\section*{Second-order coupled-perturbed equations: $\gamma$ of Li$^+$ and H$^-$ in three orbitals}

\subsection*{The general equations}

Use atomic units, a closed shell and a fixed, real, orthonormal basis $\chi_m$. Static real perturbations of strengths $\lambda_\mu,\lambda_\nu,\dots$ enter through the one-electron matrix $h$; superscripts denote derivatives at zero strength. The density matrix $P$ of one spin gives the density $\rho=2\sum P_{mn}\chi_m\chi_n$. For a local functional $E_{xc}=\int e(\rho)\,\mathrm d^3r$, self-consistency means $[F,P]=0$ and $P^2=P$, with
\begin{equation}
F_{mn}=h_{mn}+\sum_{kl}P_{kl}\bigl[2(mn|kl)-\eta(mk|nl)\bigr]+(e')_{mn}.
\end{equation}
Here $(mn|kl)$ is the Coulomb integral between $\chi_m\chi_n$ and $\chi_k\chi_l$, and $(v)_{mn}$ is a matrix element of the function $v$. Hartree--Fock (HF) has $\eta=1$, $e=0$; Kohn--Sham (KS) has $\eta=0$. Write $f_{xc}=e''$ and $g_{xc}=e'''$.

Take as basis the unperturbed canonical orbitals, occupied $i,j$ and virtual $a,b$, with energies $\varepsilon$. Let $G[X]$ be the linear change of $F$ caused by a change $X$ of $P$, so that $F^\mu=h^\mu+G[P^\mu]$. Idempotency makes the occupied and virtual diagonal blocks of $P^\mu$ vanish, and one derivative of $[F,P]=0$ gives $\sum_{bj}(A+B)_{ai,bj}P^\mu_{bj}=-h^\mu_{ai}$, where
\begin{equation}\label{eq:AB}
\begin{split}
(A+B)_{ai,bj}={}&(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}+4(ai|bj)-\eta\bigl[(ab|ij)+(aj|ib)\bigr]\\
&+4\int f_{xc}\,\chi_a\chi_i\chi_b\chi_j\,\mathrm d^3r .
\end{split}
\end{equation}
We assume that this matrix is positive definite.

\paragraph{Predict.} Which blocks of $P^{\mu\nu}$ are already known, and which operator determines the rest?

\medskip
Two derivatives of $P^2=P$ fix the diagonal blocks, together called $D^{\mu\nu}$:
\begin{equation}\label{eq:D}
D^{\mu\nu}_{ij}=-(P^\mu P^\nu+P^\nu P^\mu)_{ij},\qquad
D^{\mu\nu}_{ab}=+(P^\mu P^\nu+P^\nu P^\mu)_{ab}.
\end{equation}
The chain rule gives $F^{\mu\nu}=h^{\mu\nu}+G[P^{\mu\nu}]+(g_{xc}\rho^\mu\rho^\nu)$. The $ai$ block of the second derivative of $[F,P]=0$ is therefore
\begin{equation}\label{eq:second}
\begin{split}
(\varepsilon_a-\varepsilon_i)P^{\mu\nu}_{ai}+G_{ai}[P^{\mu\nu}]={}&-\bigl([F^\mu,P^\nu]+[F^\nu,P^\mu]\bigr)_{ai}\\
&-h^{\mu\nu}_{ai}-(g_{xc}\rho^\mu\rho^\nu)_{ai}.
\end{split}
\end{equation}
Moving the known $G_{ai}[D^{\mu\nu}]$ to the right leaves $A+B$ on the left again.

\paragraph{Predict.} Does a fourth derivative of the energy need a third-order solution?

\medskip
It does not. Parametrize $P$ by occupied--virtual rotations, which equal $P_{ai}$ through second order. The energy is stationary in them, so a third-order error in the rotations causes a sixth-order error in the energy. First- and second-order solutions thus determine $E^{\mu\nu\sigma\tau}$. Four derivatives of $E_{xc}$ also produce the term $\int e''''\rho^\mu\rho^\nu\rho^\sigma\rho^\tau\,\mathrm d^3r$, although $e''''$ is absent from both response equations.

\subsection*{The smallest model}

Place two electrons at a nucleus of charge $Z$. A field $\lambda$ along $z$ adds $\lambda z$ to $h$, and
\begin{equation}
E=E_0-\tfrac12\alpha\lambda^2-\tfrac1{24}\gamma\lambda^4+\dots
\end{equation}
defines the polarizability $\alpha$ and the second hyperpolarizability $\gamma$.

\paragraph{Predict.} How many basis functions of definite parity are needed for a nonzero $P^{\lambda\lambda}_{ai}$?

\medskip
Three are needed: the occupied even function, an odd virtual for first order and an even virtual for second order. We assume the model basis
\begin{equation}
s=\sqrt{\zeta^3/\pi}\,\exp(-\zeta r),\qquad p=\zeta z\,s,\qquad d=\frac{\zeta^2(3z^2-r^2)}{3\sqrt2}\,s .
\end{equation}
Their angular momenta differ, so the unperturbed $F$ is diagonal. At zero field $h_{ss},h_{pp},h_{dd}$ equal $\zeta^2/2-Z\zeta/n$ with $n=1,2,3$. The nonzero dipole elements are $z_{sp}=1/\zeta$ and $z_{pd}=\sqrt2/\zeta$. The multipole expansion of $1/r_{12}$ gives, in units of $\zeta$,
\begin{equation}
\begin{aligned}
(ss|ss)&=\tfrac58, & (ss|pp)&=\tfrac7{16}, & (ss|dd)&=\tfrac{41}{128}, & (pp|pp)&=\tfrac{501}{1280},\\
(sp|sp)&=\tfrac7{96}, & (sd|sd)&=\tfrac9{640}, & (sd|pp)&=\tfrac{9\sqrt2}{640}, & (sp|pd)&=\tfrac{23\sqrt2}{640}.
\end{aligned}
\end{equation}
With $\kappa=2-\eta$, the doubly occupied orbital and its energy are
\begin{equation}
\phi=\sqrt{1-x^2-y^2}\,s+xp+yd,\qquad
E=2\langle\phi|h|\phi\rangle+\kappa(\phi\phi|\phi\phi)+E_{xc}.
\end{equation}
For KS choose local exchange, $e=-\frac34(3/\pi)^{1/3}\rho^{4/3}$. Then
\begin{equation}
E_{xc}=-\xi\zeta\,\bigl\langle|\phi/s|^{8/3}\bigr\rangle,\qquad
\xi=\tfrac{81}{256}\,(48/\pi^2)^{1/3}=0.536,
\end{equation}
where the average has a normalized weight proportional to $s^{8/3}$. The nodes of $\phi$ recede into the exponential tail as $x,y\to0$, so the binomial series gives the Taylor coefficients. It needs $\langle p^2/s^2\rangle=\frac9{16}$, $\langle p^4/s^4\rangle=\frac{729}{512}$, $\langle d^2/s^2\rangle=\frac{81}{256}$ and $\langle p^2d/s^3\rangle=\frac{81\sqrt2}{256}$. For HF set $\xi=0$.

We fix the exponent at the minimum of $E_0=\zeta^2-2Z\zeta+\frac58\kappa\zeta-\xi\zeta$, namely $\zeta=Z-\frac5{16}\kappa+\frac12\xi$, and keep it there in the field.

\subsection*{Solution by direct minimization}

\paragraph{Predict.} Which monomials in $x$, $y$ and $\lambda$ survive through order $\lambda^4$?

\medskip
Parity makes $x$ odd and $y$ even in $\lambda$, so count $x$ as first order and $y$ as second. Spherical symmetry removes the term linear in $y$, leaving
\begin{equation}\label{eq:E}
E=E_0+\zeta\bigl(k_px^2+k_dy^2+ux^2y+wx^4\bigr)+\frac{\lambda}{\zeta}\bigl(4x-2x^3+4\sqrt2\,xy\bigr)+O(\lambda^6),
\end{equation}
\begin{equation}
\begin{aligned}
k_p&=Z-\tfrac1{12}(\kappa-\xi), & k_d&=\tfrac43Z-\tfrac{177}{320}\kappa+\tfrac{121}{192}\xi,\\
u&=\tfrac{\sqrt2}{32}(11\kappa-15\xi), & w&=\tfrac{583}{2304}\xi-\tfrac{577}{3840}\kappa .
\end{aligned}
\end{equation}
Insert $x=x_1\lambda+x_3\lambda^3$ and $y=y_2\lambda^2$. Stationarity at the lowest orders gives
\begin{equation}\label{eq:sol}
x_1=-\frac{2}{\zeta^2k_p},\qquad
\zeta k_dy_2=-\frac{2\sqrt2}{\zeta}x_1-\frac{\zeta u}{2}x_1^2 .
\end{equation}

\paragraph{Predict.} What multiplies $x_3$ in the $\lambda^4$ coefficient of the energy?

\medskip
The factor is $2\zeta k_px_1+4/\zeta$, which vanishes by the first-order equation, as the stationarity argument requires. The remaining coefficient is $\zeta wx_1^4-2x_1^3/\zeta-\zeta k_dy_2^2$. With $y_2=x_1^2(2\sqrt2\,k_p-u)/(2k_d)$ we obtain
\begin{equation}\label{eq:gamma}
\alpha=\frac{8}{\zeta^3k_p},\qquad
\gamma=\frac{384}{\zeta^7k_p^4}\left[\frac{(2\sqrt2\,k_p-u)^2}{4k_d}-k_p-w\right].
\end{equation}

\subsection*{Comparison with the general equations}

The elements of $P$ are products of the coefficients of $\phi$. Hence $P^\lambda_{ps}=x_1$, $P^{\lambda\lambda}_{ds}=2y_2$ and $D^{\lambda\lambda}_{pp}=-D^{\lambda\lambda}_{ss}=2x_1^2$, in agreement with Eq.~\eqref{eq:D}. Equation~\eqref{eq:AB} gives a diagonal $A+B$, with elements $\zeta k_p/2$ for $ps$ and $\zeta k_d/2$ for $ds$.

\paragraph{Predict.} Since $h^{\lambda\lambda}=0$, what drives the $ds$ component of Eq.~\eqref{eq:second}?

\medskip
Three sources do: the commutator, the diagonal blocks and the third derivative of the functional. With $\rho^\lambda=4x_1sp$,
\begin{equation}
\begin{aligned}
2[F^\lambda,P^\lambda]_{ds}&=\frac{2\sqrt2}{\zeta}x_1+x_1^2\bigl[(8-2\eta)(sp|pd)-2\eta(sd|pp)+8I_f\bigr],\\
G_{ds}[D^{\lambda\lambda}]&=x_1^2\bigl[4(sd|pp)-2\eta(sp|pd)+4I_f\bigr],\\
(g_{xc}\rho^\lambda\rho^\lambda)_{ds}&=16x_1^2I_g,
\end{aligned}
\end{equation}
where
\begin{equation}
I_f=\int f_{xc}\,sp^2d\,\mathrm d^3r=-\tfrac{9\sqrt2}{256}\xi\zeta,\qquad
I_g=\int g_{xc}\,s^3p^2d\,\mathrm d^3r=\tfrac{3\sqrt2}{256}\xi\zeta .
\end{equation}
The sources sum to $2\sqrt2\,x_1/\zeta+\zeta ux_1^2/2$. Setting $(\zeta k_d/2)(2y_2)$ equal to minus this sum reproduces Eq.~\eqref{eq:sol}, for HF and KS alike.

The fourth functional derivative enters through $w$ in Eq.~\eqref{eq:E}. Its contribution to $\gamma$ is
\begin{equation}
\Delta\gamma=-\int e''''\,(\rho^\lambda)^4\,\mathrm d^3r=\tfrac{45}{4}\,\xi\zeta x_1^4 .
\end{equation}

\subsection*{Numbers for Li$^+$ and H$^-$}

\paragraph{Predict.} Let $\gamma_0$ be the result with $y$ held at zero, which drops the first term in the bracket of Eq.~\eqref{eq:gamma}. Does releasing $y$ raise or lower it?

\medskip
It raises it, since $\gamma-\gamma_0=24\zeta k_dy_2^2$ and $k_d>0$ for a positive definite $A+B$. Both $k_p$ and $k_d$ are positive for Li$^+$ ($Z=3$) and H$^-$ ($Z=1$) in both methods. The following values, in atomic units, are those of the assumed three-function model.

\begin{center}
\begin{tabular}{llcccc}
\hline
Ion & Method & $\zeta$ & $\alpha$ & $\gamma_0$ & $\gamma$\\
\hline
Li$^+$ & HF & $2.688$ & $0.141$ & $-0.0145$ & $0.00841$\\
Li$^+$ & KS & $2.643$ & $0.151$ & $-0.0169$ & $0.0103$\\
H$^-$ & HF & $0.6875$ & $26.9$ & $-5740$ & $4910$\\
H$^-$ & KS & $0.6430$ & $34.3$ & $-1.01 \times 10^{4}$ & $1.18 \times 10^{4}$\\
\hline
\end{tabular}
\end{center}

In all four cases the second-order solution turns a negative $\gamma_0$ into a positive $\gamma$. The HF value for H$^-$ is $5.84 \times 10^{5}$ times that for Li$^+$: the prefactor in Eq.~\eqref{eq:gamma} supplies a factor $1.43 \times 10^{6}$ and the bracket a factor $0.408$. In the KS model the fourth functional derivative supplies $15.1$\,\% of $\gamma$ for Li$^+$ and $30.3$\,\% for H$^-$.

The full $\gamma$ is compared in the figure with $\gamma_0$, the result with $y$ held at zero, as $Z$ varies continuously and $\zeta$ follows the minimum of $E_0$ in each method. Both are multiplied by $\zeta^{10}$ to remove their steep decrease in magnitude with $Z$, and on this scale the HF and KS curves approach each other as $Z$ grows. Over the whole range $\gamma_0$ is negative and $\gamma$ positive, so the reversal of sign by the second-order solution is not peculiar to the two ions.

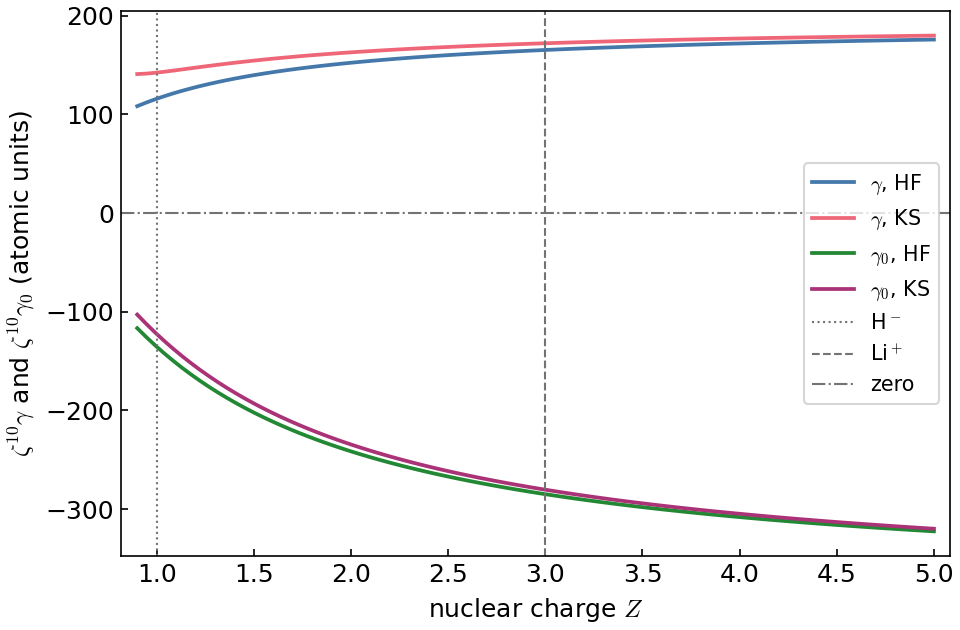

